Orbital excitation in a harmonic conveyor: limits and scaling

STUDENT: My model conveyor in a silicon MOS channel carries one electron at 50 m/s, and the dot has a level spacing of 3 meV. I want to call that slow. You will ask: slow compared with what?

LECTURER: I will, and the answer needs a model. Take one coordinate x, one valley, a constant mass m, no spin coupling, and a harmonic dot of fixed angular frequency ω centred at x0(t). The spacing is ħω. The dot rests before t = 0 and after the motion, and the electron starts in its ground state. P is the probability that it ends in any excited level of the resting dot.

STUDENT: Then there are m, ω, ħ, the speed v and the travel time T. Five knobs.

LECTURER: Five quantities built from mass, length and time leave two independent dimensionless groups. For an abrupt start to speed v and an abrupt stop after T, choose

g = mv²/(ħω), θ = ωT.

So P is a function of g and θ. With the oscillator length l = √(ħ/(mω)), the first group is g = (v/(ωl))². Your speed is to be compared with ωl.

STUDENT: Dimensional analysis won't give me the function, though.

LECTURER: The equations of motion will. Define the lowering operator relative to the moving centre:

b = √(mω/(2ħ)) [x − x0(t) + ip/(mω)].

In the Heisenberg picture dx/dt = p/m and dp/dt = −mω²(x − x0). Hence

db/dt = −iωb − √(mω/(2ħ)) x0′(t),

and after the motion

b(T) = e^(−iωT) [b(0) − √(mω/(2ħ)) ∫ x0′(t) e^(iωt) dt].

The initial state is annihilated by b(0). The final state is therefore an eigenstate of the final dot's lowering operator, with an eigenvalue β that obeys

|β|² = A = (mω/(2ħ)) |∫ x0′(t) e^(iωt) dt|².

The eigenvalue equation fixes the level amplitudes as cₙ = c₀ βⁿ/√(n!). Normalisation gives |c₀|² = e^(−A), so P = 1 − e^(−A).

STUDENT: And for the abrupt profile?

LECTURER: The integral is v(e^(iωT) − 1)/(iω), with modulus (2v/ω)|sin(ωT/2)|. Thus

A = (2mv²/(ħω)) sin²(ωT/2) = 2g sin²(θ/2).

STUDENT: I object to the factor 2. The kinetic energy at speed v is mv²/2, yet your mean excitation energy ħωA reaches 2mv².

LECTURER: Follow a classical particle. Just after the start it moves at −v relative to the dot. Half a period later it moves at +v relative to the dot, hence at 2v in the laboratory. Stop the dot then, and the particle sits at the centre with energy m(2v)²/2 = 2mv².

STUDENT: Fine. Start with the speed. What happens when v is small?

LECTURER: Hold θ fixed and expand the exponential:

P = A − A²/2 + …, with A = 2g sin²(θ/2).

The leading term grows as v², and the first correction lowers it by the fraction A/2. For large v, with sin(θ/2) ≠ 0, the surviving ground-state probability is e^(−A), so its logarithm falls as −v². At the least favourable phase, sin² = 1, the crossover A = 1 lies at

v_c = √(ħω/(2m)) = ωl/√2.

STUDENT: Now numbers, please.

LECTURER: We need a mass. I take an assumed value of m = 0.2 electron masses, so every number that depends on it belongs to the model. Then

ω = 4.56 × 10¹² s⁻¹
l = 11.3 nm
v_c = 3.63 × 10⁴ m/s
g = 9.48 × 10⁻⁷

Your speed is 0.00138 of v_c. The largest excitation probability for abrupt motion is 1.90 × 10⁻⁶. In P = A − A²/2 the correction there is a fraction 9.48 × 10⁻⁷ of the leading term.

STUDENT: What if I push the speed?

LECTURER: Keep the mass and the spacing, and compare the least favourable phase with the average over phase, which I derive in a moment.

speed (m/s) | largest P | phase-averaged P
50 | 1.90 × 10⁻⁶ | 9.48 × 10⁻⁷
500 | 1.90 × 10⁻⁴ | 9.48 × 10⁻⁵
5000 | 0.0188 | 0.00941
50000 | 0.850 | 0.520

The last row lies above v_c, the others below it.

The excitation probability P for abrupt motion is plotted against the speed v, with the spacing held at 3 meV and the mass at 0.2 electron masses. Well below v_c the largest P follows its leading term 2g, which grows as v², and the phase average runs parallel at half that height. Around v_c the largest P bends away from 2g, and at higher speeds both probabilities level off towards 1, the average more slowly.

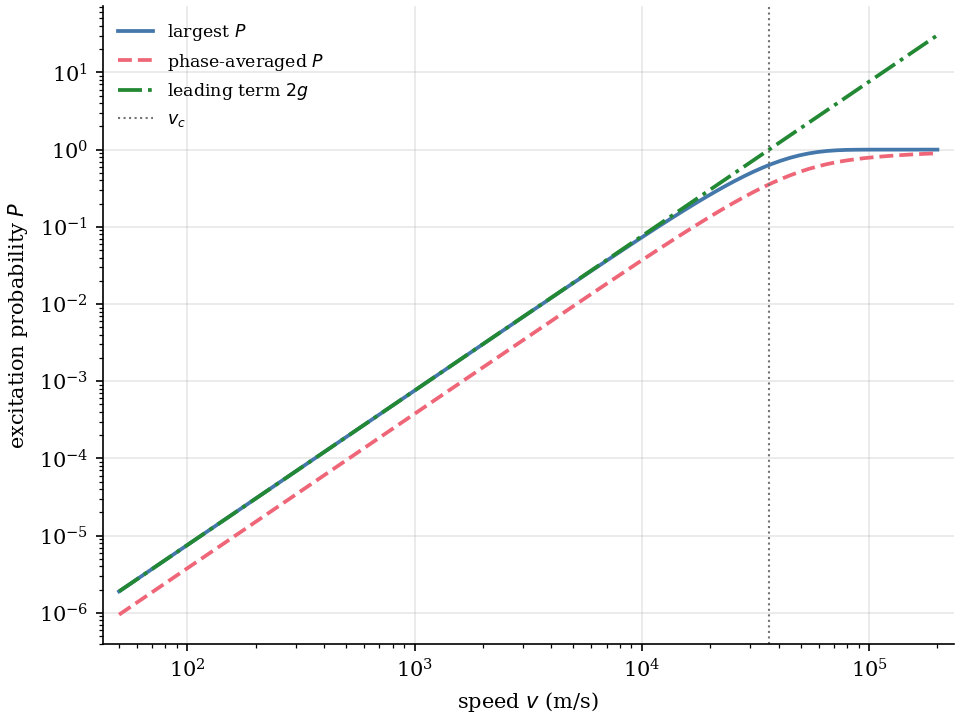

STUDENT: Next the travel time. Surely a longer trip gives the electron more opportunity to be excited?

LECTURER: Up to a point. For θ small,

A = (gθ²/2)(1 − θ²/12 + …).

With the distance d = vT, the leading term is d²/(2l²). This is the sudden limit: the dot has moved by d and the wavefunction has stayed behind. For longer times A oscillates between 0 and 2g and grows no further. The short-time law meets the ceiling 2g at θ = 2, so the crossover time is 2/ω = 0.439 ps. In that time your dot travels 0.219 Å.

STUDENT: Does that crossover hold for fast dots too?

LECTURER: For v > v_c the probability saturates earlier. Setting the leading term d²/(2l²) to 1 gives T = √2 l/v. At v = v_c this equals 2/ω, so the two crossover lines meet there.

STUDENT: My trip is 10 µm long. So I insert T, evaluate the sine, and get one number. Why bother with a largest value?

LECTURER: Your T is 200 ns. The phase θ advances by 2π when the spacing changes by 2πħ/T, which here is 2.07 × 10⁻⁸ eV. A change of one per cent in your spacing runs through 1450 complete oscillations of P. The spacing as you quote it does not determine the sine.

STUDENT: Then average it.

LECTURER: Assume θ is uniformly distributed over a cycle. Since 2 sin²(θ/2) = 1 − cos θ, the average is

⟨P⟩ = 1 − e^(−g) I₀(g),

where I₀ is the modified Bessel function of order zero. For small g, I₀(g) = 1 + g²/4 + …, and therefore

⟨P⟩ = g − 3g²/4 + ….

For your conveyor ⟨P⟩ = 9.48 × 10⁻⁷.

STUDENT: And for large g it tends to 1 exponentially, like your e^(−A).

LECTURER: No, the average approaches 1 more slowly. Near θ = 2πn the start and the stop cancel. Write θ = 2πn + δ. Then A = g(δ²/2 − δ⁴/24 + …), and the ground state survives in a window of width about 1/√g. Integrating the Gaussian and its first correction over δ gives

1 − ⟨P⟩ = (1/√(2πg)) (1 + 1/(8g) + …).

The windows of return control the average. The small-g and large-g forms change over around g = 1, which is v = ωl.

STUDENT: Now the frequency. This one is easy: a stiffer dot excites less.

LECTURER: At fixed v and T, put u = ωT/2. Then

A = (mv²T/ħ) (sin²u)/u.

For small ω this becomes

A = (mv²T²ω/(2ħ))(1 − ω²T²/12 + …),

which rises with ω. For large ω, A stays below 2mv²/(ħω), and its phase average is mv²/(ħω).

STUDENT: A softer dot can excite less? That sounds backwards.

LECTURER: Its ground state is wider. As ω falls, l grows as ω^(−1/2), and the same displacement d is a smaller part of l. The overlap with the displaced ground state rises.

STUDENT: Then there must be a worst frequency.

LECTURER: Setting the derivative of (sin²u)/u to zero, away from the zeros of the sine, gives tan u = 2u. For 0 < u < π there is one root, u = 1.166, where (sin²u)/u = 0.725. For u ≥ π the function cannot exceed 1/π, which is smaller. So the root is the global maximum, at ωT = 2.33.

For your T that means a spacing of 7.67 × 10⁻⁹ eV, where the model gives P = 0.465. Your actual spacing lies above this, on the side where stiffening lowers the ceiling.

STUDENT: What about the mass?

LECTURER: At fixed ω, v and T, A is proportional to m. A small mass gives P = A − A²/2 + …, a large one gives a survival probability e^(−A), as for the speed. At the least favourable phase the crossover mass is ħω/(2v²), here 1.06 × 10⁵ electron masses.

STUDENT: One more trap. I fix the distance d, not the time, and raise v without limit. Then A grows as v² forever.

LECTURER: At fixed d the time shrinks as T = d/v, so θ = ωd/v falls as well:

A = (d²/(2l²)) [sin(θ/2)/(θ/2)]².

Within this nonrelativistic model, for v much larger than ωd/2,

A = (d²/(2l²))(1 − ω²d²/(12v²) + …).

It saturates at the sudden-displacement value. For v below ωd/2 the ceiling is 2g and grows as v².

STUDENT: My last objection is to the abrupt start. I would ramp the speed.

LECTURER: Then a third group enters, ωτ, with τ the ramp time. Let the speed rise linearly from 0 to v in τ, stay at v, and begin a linear fall at time T ≥ τ, ending at T + τ. This profile is the abrupt one averaged over delays between 0 and τ. The distance is still vT, and the integral gains the factor (1/τ)∫₀^τ e^(iωs) ds. Hence

A = 2g sin²(ωT/2) [sin(ωτ/2)/(ωτ/2)]².

For a short ramp the last factor is 1 − (ωτ)²/12 + …. For any ramp of this shape,

A ≤ 8g/(ωτ)².

This bound meets the abrupt ceiling 2g at ωτ = 2, so the crossover ramp time is again 2/ω. Beyond it, the bound falls as τ^(−2) at fixed ω, and as ω^(−3) at fixed τ and v.

STUDENT: Suppose I ramp for 20 ps.

LECTURER: Then ωτ = 91.2, and A is at most 9.12 × 10⁻¹⁰. Because 1 − e^(−A) ≤ A, the same number bounds P. The ramp adds 20 ps to a trip of 200 ns.

STUDENT: So "slow" has two meanings: v far below ωl/√2 keeps even abrupt motion weakly exciting, and τ above 2/ω lowers the ceiling further.

LECTURER: Yes. The first compares the speed with the electron's quantum velocity scale, and the second compares the ramp with the dot's own clock. Your conveyor satisfies both.